\section{Limits and scaling of two-phonon resistivity from a transverse soft mode}

\subsection{Model and conventions}

Carriers of mass $m$ occupy one isotropic parabolic band and couple to the polarisation $\mathbf P$ of a transverse optical mode. Transversality means $\nabla\cdot\mathbf P=0$, so the mode carries no bound charge and has no Fr\"ohlich coupling. Inversion reverses $\mathbf P$, so the lowest local, spin-independent scalar coupling without derivatives is
\begin{equation}
H_{\rm int}=g\int d^3r\,P^2(\mathbf r)\,n(\mathbf r).
\end{equation}
The mode has the Lagrangian density $(\dot P^2-\omega^2P^2)/(2\mathcal A)$ at each wavevector, with
\begin{equation}
\omega_p^2=\omega_0^2+s^2p^2,\qquad \kappa=\omega_0/s,\qquad
\mathcal A=\varepsilon_0(\varepsilon_s-\varepsilon_\infty)\omega_0^2 .
\end{equation}
Here $\varepsilon_s$ and $\varepsilon_\infty$ are the static and high-frequency relative permittivities. The longitudinal branch is left out, the phonons stay in equilibrium, and scattering is taken to second order in $g$. Phonon energies are small against the Fermi energy, and $s$ is small against the Fermi velocity. Temperature enters as $k_BT$.

The rate $\Gamma=1/\tau_{\rm tr}$ is the momentum loss rate of a slowly drifting Fermi sea, divided by its momentum. Momentum passes to the phonon bath, so $\Gamma$ is finite without umklapp events.

\subsection{Dimensional analysis}

Equipartition gives the classical correlator
\begin{equation}
\langle P_iP_j\rangle_{\mathbf p}=\frac{C\,(\delta_{ij}-\hat p_i\hat p_j)}{p^2+\kappa^2},\qquad
C=\frac{\mathcal A k_BT}{s^2}.
\end{equation}
The product $gC=\Lambda k_BT$ is an energy times a length, with the coupling length $\Lambda=g\mathcal A/s^2$. For $\kappa=0$ and static phonons, the rate can depend on $gC$, $m$, $\hbar$ and the electron wavevector $k$ alone. Second order in $g$ fixes the factor $(gC)^2$. Matching mass, length and time in $(gC)^2m^\alpha\hbar^\beta k^\gamma$ gives $\alpha=1$, $\beta=-3$, $\gamma=0$. The rate is therefore proportional to $m\Lambda^2(k_BT)^2/\hbar^3$ and independent of electron energy.

Away from this limit, $\Gamma$ is multiplied by a function of two independent ratios. Three convenient ones are
\begin{equation}
y=\frac{k_F}{\kappa},\qquad \theta=\frac{k_BT}{\hbar sk_F},\qquad
\eta=\frac{\hbar\omega_0}{k_BT}=\frac{1}{y\theta}.
\end{equation}

\subsection{The quadratic law}

The mean of $P^2$ shifts the band edge uniformly. Its fluctuations scatter. Wick's theorem for the Gaussian field gives, with $\mathbf p'=\mathbf q-\mathbf p$,
\begin{equation}
S(q)=2C^2I(q),\qquad
I(q)=\int\!\frac{d^3p}{(2\pi)^3}\,
\frac{1+(\hat{\mathbf p}\cdot\hat{\mathbf p}')^2}{(p^2+\kappa^2)(p'^2+\kappa^2)} .
\end{equation}
At $\kappa=0$ the real-space correlator is $C(\delta_{ij}+\hat r_i\hat r_j)/(8\pi r)$. The sum of its squared components is $6C^2/(64\pi^2r^2)$. Since $1/r^2$ has the Fourier transform $2\pi^2/q$,
\begin{equation}
S(q)=\frac{3C^2}{8q}.
\end{equation}
On the energy shell, $1-\cos\vartheta=q^2/(2k^2)$, and the golden rule becomes
\begin{equation}
\Gamma=\frac{mg^2}{4\pi\hbar^3k^3}\int_0^{2k}dq\,q^3S(q).
\label{eq:rate}
\end{equation}
The integral equals $C^2k^3$, hence
\begin{equation}
\boxed{\;\Gamma_0=\frac{m\Lambda^2(k_BT)^2}{4\pi\hbar^3}\;},\qquad
\rho_0=\frac{m\Gamma_0}{ne^2}=\frac{m^2\Lambda^2(k_BT)^2}{4\pi\hbar^3ne^2}.
\end{equation}
With $\Lambda$ and $n$ fixed, $\rho_0\propto T^2$. The premises are $k\gg\kappa$ and $k_BT\gg\hbar sk$; together they imply $k_BT\gg\hbar\omega_0$. Because $\Gamma_0$ does not depend on $k$, the Boltzmann equation gives the same mobility $e/(m\Gamma_0)$ for any carrier distribution whose populated states meet these premises.

\subsection{Finite gap with classical phonons}

For $\kappa>0$, partial fractions reduce the projector term of $I$ to integrals with denominators $(p^2+a^2)(p'^2+b^2)$, where $a$ and $b$ are $0$ or $\kappa$. Each basic integral is $\arctan[q/(a+b)]/(4\pi q)$, and the divergent parts cancel in the sum. With $u=q/\kappa$ the result is $I=3F(u)/(16q)$, where
\begin{equation}
F=\frac{1}{3\pi}\Bigl\{2u+[(u^2+2)^2+4]\arctan\frac u2-2(u^2+1)^2\arctan u+\frac{\pi u^4}{2}\Bigr\}.
\end{equation}
Its expansions are
\begin{equation}
F=1-\frac{32}{9\pi u}+\dots\ (u\gg1),\qquad
F=\frac{4u}{3\pi}-\frac{5u^3}{9\pi}+\dots\ (u\ll1).
\end{equation}
Substitution $q=2k_Ft$ in (\ref{eq:rate}) gives
\begin{equation}
\frac{\Gamma}{\Gamma_0}=W(y)=3\int_0^1dt\,t^2F(2yt),
\end{equation}
\begin{equation}
W=1-\frac{8}{3\pi y}+\dots\ (y\gg1),\qquad
W=\frac{2y}{\pi}\Bigl(1-\frac{10}{9}y^2+\dots\Bigr)\ (y\ll1).
\end{equation}
The leading forms meet at $y=\pi/2$. On the gapped side $\Gamma\propto T^2k_F/\omega_0$ at fixed $\mathcal A$ and $s$. The rate then depends on electron energy, and a gap that obeys $\omega_0^2\propto T$ changes the power from $T^2$ to $T^{3/2}$.

The crossover from the gapped to the gapless classical rate is plotted as $W(y)$, together with the leading forms $2y/\pi$ and $1$, each drawn on its own side of their meeting point. With classical phonons $y$ is the only parameter. The full result stays below both forms and passes smoothly between them, with $W=0.58$ at $y=\pi/2$.

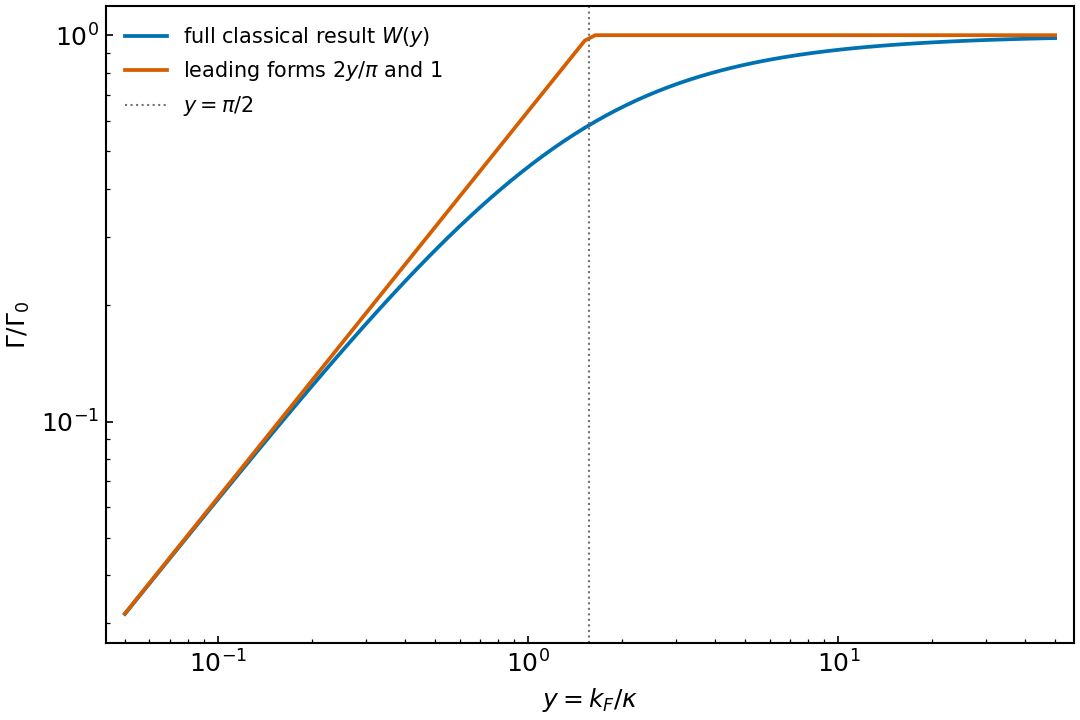

\subsection{Quantum phonons}

An event that gives energy $\hbar\omega$ to the lattice has the electron factor
\begin{equation}
\int dE\,f(E)[1-f(E-\hbar\omega)]=\frac{\hbar\omega}{e^{\hbar\omega/k_BT}-1},
\end{equation}
which replaces the elastic value $k_BT$. Combined with the phonon occupations, it multiplies the classical integrand of $I$ by
\begin{equation}
R=\frac{x\,x'}{\sinh x\,\sinh x'}\,\frac{w(x+x')+w(x-x')}{2},\qquad
w(x)=\frac{x}{\sinh x},
\end{equation}
where $x=\hbar\omega_p/(2k_BT)$ and $x'=\hbar\omega_{p'}/(2k_BT)$. The two terms in $w$ describe events in which both phonons are emitted or both absorbed, and events in which one is emitted and one absorbed.

\paragraph{High temperature.} For small $x$ and $x'$, $R=1-(x^2+x'^2)/3+\dots$. Inserted in $I$ at $\kappa=0$, the quadratic term diverges linearly at large $p$. The leading correction thus comes from $p\sim k_BT/(\hbar s)\gg q$, where $x'=x$, and is linear in $1/T$:
\begin{equation}
\delta I=-\frac{\hbar s}{2\pi^2k_BT}\,c,\qquad
c=\int_0^\infty\!dx\Bigl[\frac1{x^2}-\frac{1}{\sinh^2x}\Bigl(\frac12+\frac{x}{\sinh2x}\Bigr)\Bigr].
\end{equation}
Integration by parts with $\int dx/(\sinh^3x\cosh x)=-1/(2\sinh^2x)-\ln\tanh x$ and $\int_0^\infty\ln\tanh x\,dx=-\pi^2/8$ gives $c=3/4+\pi^2/16$. The average of $q$ with weight $q^2$ on $(0,2k_F)$ is $3k_F/2$. Together with the gap correction,
\begin{equation}
\frac{\Gamma}{\Gamma_0}=1-\frac{8}{3\pi y}-\Bigl(\frac14+\frac{3}{\pi^2}\Bigr)\frac1\theta+\dots\qquad(y,\theta\gg1).
\label{eq:high}
\end{equation}

\paragraph{Low temperature, small gap.} Let $\hbar\omega_0\ll k_BT\ll\hbar sk_F$. Thermal phonons now limit $q$ to about $k_BT/(\hbar s)$, and the upper limit in (\ref{eq:rate}) moves to infinity. The part cut off is smaller by a factor $e^{-1/\theta}$, up to powers, because $R$ decays as $e^{-2\max(x,x')}$ and the larger phonon wavevector is at least $q/2$. In units of $k_BT/(\hbar s)$, integration over the angle between $\mathbf p$ and $\mathbf p'$ at $p'=tp$ gives
\begin{equation}
L(t)=\int_{-1}^{1}d\mu\,(1+\mu^2)\sqrt{1+t^2+2t\mu}=\frac83+\frac{4t^2}{5}+\frac{4t^4}{105},
\end{equation}
\begin{equation}
\frac{\Gamma}{\Gamma_0}=\frac{3B}{8}\theta^3,\qquad
B=\frac{64}{3\pi^2}\int_0^1dt\,L(t)\int_0^\infty dx\,x^2R(x,tx).
\end{equation}
Numerically $B=18.3$. Hence $\Gamma\propto T^5$: two powers come from the correlator and three from the restriction to small angles. A small gap removes weight where one phonon has $p\lesssim\kappa$. For each of the two phonons this contributes $-\pi\eta/2$ times the remaining integral at $p=0$, and $\int_0^\infty x^3dx/\sinh^2x=3\zeta(3)/2$ then gives
\begin{equation}
B\to B-\frac{64\,\zeta(3)}{3\pi}\,\eta+\dots
\end{equation}
The $T^2$ and $T^5$ asymptotes meet at $\theta=[8/(3B)]^{1/3}=0.526$.

\paragraph{Frozen gap.} Let $\eta\gg1$ and $y\sqrt\eta\ll1$. Then $q$ is small against the thermal spread of $p$, and one phonon is absorbed while another is emitted. Expanding $\omega_p$ about $p=0$ gives
\begin{equation}
\frac{\Gamma}{\Gamma_0}=\Bigl(\frac2\pi\Bigr)^{3/2}y\sqrt\eta\,e^{-\eta}\Bigl(1-\frac{9}{8\eta}+\dots\Bigr).
\end{equation}
At fixed $\omega_0$ the rate varies as $T^{3/2}e^{-\hbar\omega_0/k_BT}$ to leading order. This form does not meet the classical one, $2y/\pi$: a meeting would need $\sqrt\eta\,e^{-\eta}=\sqrt{\pi/2}$, while the maximum of the left side is $1/\sqrt{2e}$. The scale of this crossover is $\eta=1$.

\begin{center}
\begin{tabular}{lll}
\hline
Regime & Leading $\Gamma/\Gamma_0$ & $T$ dependence of $\Gamma$ at fixed $\omega_0$\\
\hline
$y\gg1$, $\theta\gg1$ & $1$ & $T^2$\\
$y\ll1$, $\eta\ll1$ & $2y/\pi$ & $T^2$\\
$\theta\ll1$, $\eta\ll1$ & $3B\theta^3/8$ & $T^5$\\
$\eta\gg1$, $y\sqrt\eta\ll1$ & $(2/\pi)^{3/2}y\sqrt\eta\,e^{-\eta}$ & $T^{3/2}e^{-\hbar\omega_0/k_BT}$\\
\hline
\end{tabular}
\end{center}

\subsection{Numbers for a model of doped KTaO$_3$}

The model takes two compiled values for KTaO$_3$: the lattice constant $a=3.9885$~\AA\ (300~K, Wikipedia) and $\varepsilon_\infty=4.592$ (Houtput 2024). The assumed parameters are $m=0.5\,m_e$, $s=6000$~m/s, $\hbar\omega_0=3$~meV, $\varepsilon_s=4000$ and $g=2$~eV\,m$^4$/C$^2$. The rates below are therefore the model's. At $T=150$~K,
\begin{equation}
\kappa=0.760\ {\rm nm}^{-1},\qquad
\Lambda=6.54\ {\rm nm},\qquad
\Gamma_0=5.67\ {\rm ps}^{-1}.
\end{equation}
The table gives the classical result, $\Gamma=\Gamma_0W(y)$ and $\rho=m\Gamma/(ne^2)$, with $k_F=(3\pi^2n)^{1/3}$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$n$ (nm$^{-3}$) & $k_F$ (nm$^{-1}$) & $y$ & $\theta$ & $W$ & $\rho$ (m$\Omega$\,cm)\\
\hline
0.03 & 0.961 & 1.27 & 3.40 & 0.524 & 0.176\\
0.1 & 1.44 & 1.89 & 2.28 & 0.635 & 0.0639\\
0.3 & 2.07 & 2.73 & 1.58 & 0.726 & 0.0243\\
\hline
\end{tabular}
\end{center}

The gap crossover $y=\pi/2$ falls between the first two densities, at $n=\pi\kappa^3/24=0.0574$~nm$^{-3}$. The middle density corresponds to 0.00634 carriers per unit cell. There the quantum term in (\ref{eq:high}) is 24\% of $\Gamma_0$, and the gapless asymptotes $T^2$ and $T^5$ meet at 34.6~K.

The Fermi energy at the lowest density is 70.4~meV, above both $k_BT=12.9$~meV and $\hbar\Gamma_0=3.73$~meV. The thermal wavevector $k_BT/(\hbar s)=3.27$~nm$^{-1}$ and the largest transfer, $2k_F=4.14$~nm$^{-1}$, both lie below $\pi/a=7.88$~nm$^{-1}$.